# When does the line let go? Thermal escape and contact-angle hysteresis

Dilute pinning defects make the advancing contact angle $\theta_{\rm adv}$ larger than the receding angle $\theta_{\rm rec}$:

$$\gamma(\cos\theta_{\rm rec}-\cos\theta_{\rm adv})=nW .$$

Here $\gamma$ is the liquid's surface tension, $n$ the number of defects per area, and $W$ the energy lost per defect in one advance-recede cycle. This guide examines one assumption hidden in $W$: the contact line leaves a pinned state only when that state ceases to exist. At finite temperature it can hop earlier.

## 1. The model

Take a model of molten Sn-Pb solder on a copper pad with protruding Cu₆Sn₅ grains. The grains are identical and independent, the motion is quasi-static, and the pad does not change during a cycle.

Let $X$ be the position of the line far from a grain and $x$ its position at the grain, both measured outward from the grain's centre. The line acts as a spring of stiffness $\kappa$. The grain pushes the line back with a force of peak value $a\kappa\ell$ and range $\ell$. With $u=x/\ell$ and $s=X/\ell$, the energy in units of $\kappa\ell^2$ is

$$E(u;s)=\tfrac12(s-u)^2+a\int_0^u e^{-t^2/2}\,dt .$$

Setting $\partial E/\partial u=0$ gives the equilibrium condition

$$s=S(u),\qquad S(u)=u+a\,e^{-u^2/2}.$$

**Stop and predict.** How strong must the grain be for the line to jump?

A jump needs a turning point of $S$, where $a\,u\,e^{-u^2/2}=1$. The largest value of $u\,e^{-u^2/2}$ is $e^{-1/2}$, at $u=1$. For $a>\sqrt e$ there are therefore two turning points, $u_1<1<u_2$. For $a\le\sqrt e$ each $s$ has a single equilibrium, advance and recession retrace the same path, and $W=0$.

## 2. Where the assumption enters

Let $\theta_s$ be the equilibrium angle on the grain-free pad. The outward capillary force per length is $\gamma(\cos\theta_s-\cos\theta)$. A unit length of line has $n\,dX$ grains at offsets between $X$ and $X+dX$, each pushing back with $F=\kappa(X-x)$. Force balance in the two directions gives

$$\gamma(\cos\theta_s-\cos\theta_{\rm adv})=n\!\int\!F_{\rm adv}\,dX,\qquad
\gamma(\cos\theta_s-\cos\theta_{\rm rec})=n\!\int\!F_{\rm rec}\,dX .$$

Subtracting yields the hysteresis law, with $W=\int(F_{\rm adv}-F_{\rm rec})\,dX$.

Now the assumption comes in. Without thermal hops, the advancing line stays on the left branch $u_L(s)$ until $s_1=S(u_1)$, then jumps to $u_1^*$ on the right branch. The receding line stays on the right branch $u_R(s)$ until $s_2=S(u_2)$, then jumps to $u_2^*$ on the left branch. Hence

$$W_0=\kappa\ell^2 w,\qquad w=\int_{s_2}^{s_1}\big[u_R(s)-u_L(s)\big]\,ds .$$

The limits $s_1$ and $s_2$ are the places where a minimum of $E$ disappears. Thermal hopping moves these limits.

Which area does the line enclose in one cycle without thermal hops? The curve shows the equilibria $s=S(u)$ for an assumed strength $a=$ 2.4, with the two jump levels $s_1$ and $s_2$ marked. The advancing line jumps to the right from the maximum along the upper level, the receding line jumps to the left from the minimum along the lower one, and $w$ is the area bounded by these two levels and the left and right branches.

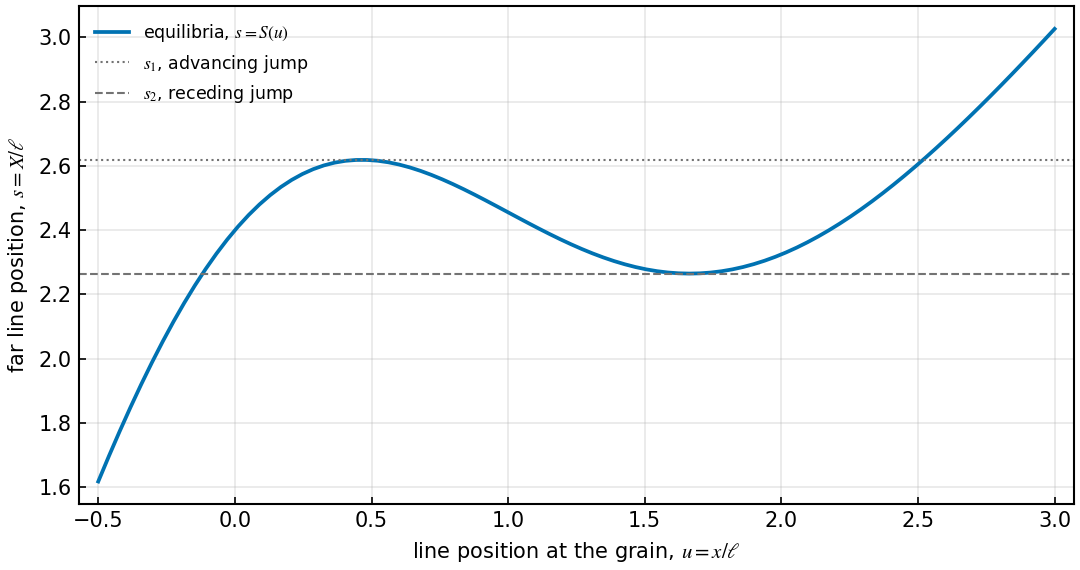

## 3. The barrier just before the jump

**Stop and predict.** Hold the line at $s=s_1-\delta$, with $\delta$ small. Does the barrier grow as $\delta$, as $\delta^{3/2}$ or as $\delta^2$?

Write $u=u_1+y$ and expand $S$ about its maximum:

$$S\simeq s_1-b_1y^2,\qquad b_1=-\tfrac12S''(u_1)=\frac{1-u_1^2}{2u_1}.$$

The last form uses the turning-point condition. Then $\partial E/\partial u=S-s\simeq\delta-b_1y^2$. The minimum lies at $y=-\sqrt{\delta/b_1}$ and the barrier top at $y=+\sqrt{\delta/b_1}$. Integrating between them gives

$$\Delta E=\kappa\ell^2\int_{-\sqrt{\delta/b_1}}^{\sqrt{\delta/b_1}}(\delta-b_1y^2)\,dy=\frac{4\kappa\ell^2}{3\sqrt{b_1}}\,\delta^{3/2}.$$

The power is $3/2$: the distance between minimum and barrier top grows as $\delta^{1/2}$, and the slope of the energy between them as $\delta$.

The receding turning point works the same way, with $s=s_2+\delta$ and $b_2=\tfrac12S''(u_2)=(u_2^2-1)/(2u_2)$.

## 4. The first correction

Take the hop rate as $\nu_0e^{-\Delta E/k_BT}$, with attempt rate $\nu_0$. Define the new jump point as the place where the mean waiting time equals the holding time $t_h$. This means

$$\Delta E=k_BT\ln(\nu_0t_h).$$

With

$$\varepsilon=\frac{k_BT\ln(\nu_0t_h)}{\kappa\ell^2},$$

the two jump points shift inward by

$$\delta_i=b_i^{1/3}\left(\frac{3\varepsilon}{4}\right)^{2/3},\qquad i=1,2.$$

**Stop and predict.** What does each shift remove from the area $w$?

It removes a strip of height $\delta_i$ whose width is, to leading order, the jump length. The jump lengths are $J_1=u_1^*-u_1$ and $J_2=u_2-u_2^*$. Therefore

$$\boxed{\,W\simeq W_0-\kappa\ell^2\left(\frac{3\varepsilon}{4}\right)^{2/3}\left(J_1b_1^{1/3}+J_2b_2^{1/3}\right)}$$

The correction is negative. Early hops lower $\theta_{\rm adv}$ and raise $\theta_{\rm rec}$. At fixed $\kappa$, $a$, $\ell$ and $\nu_0t_h$, it grows as $T^{2/3}$.

## 5. How large is it on the model pad?

The temperature is 500 K and the holding time 10 s. The remaining inputs are assumed parameters:

| Assumed quantity | Value |
|---|---|
| surface tension $\gamma$ | 0.4 N/m |
| line stiffness $\kappa$ | 0.05 N/m |
| grain range $\ell$ | 1000 nm |
| strength $a$ | 2.4 |
| grain density $n$ | 2500 mm⁻² |
| attempt rate $\nu_0$ | 10⁷ s⁻¹ |

The strength exceeds $\sqrt e=$ 1.65, so the line jumps. Solving for the turning points and landing points gives:

| | Advancing | Receding |
|---|---|---|
| turning point $u_i$ | 0.464 | 1.66 |
| landing point $u_i^*$ | 2.52 | −0.118 |
| curvature $b_i$ | 0.846 | 0.532 |
| jump length $J_i$ | 2.05 | 1.78 |

The area is $w=$ 0.762, so $W_0=$ 3.81 × 10⁻¹⁴ J. The uncorrected law then gives $\cos\theta_{\rm rec}-\cos\theta_{\rm adv}=$ 2.38 × 10⁻⁴.

**Stop and predict.** The thermal parameter is $\varepsilon=$ 2.54 × 10⁻⁶. Will the fractional loss of hysteresis be about this size?

No. The power $2/3$ makes it larger:

$$\frac{W_0-W}{W_0}=\frac{1}{w}\left(\frac{3\varepsilon}{4}\right)^{2/3}\left(J_1b_1^{1/3}+J_2b_2^{1/3}\right).$$

This equals 0.0684 %, which is 269 times $\varepsilon$. On this model pad, thermal escape changes the hysteresis by less than one percent.

## 6. Turn the result around

**Stop and predict.** Shrink the grains while keeping $\kappa$, $a$ and $\nu_0t_h$ fixed. How does the fractional correction change?

Since $\varepsilon\propto\ell^{-2}$, the fraction grows as $\ell^{-4/3}$. The leading-order formula reaches 10 % at

$$\ell_c=\ell\left(\frac{\text{fraction at }\ell}{\text{target fraction}}\right)^{3/4},$$

which is 23.8 nm for the model. The density $n$ cancels from the fraction, because the grains are independent and each loses the same share of its $W_0$.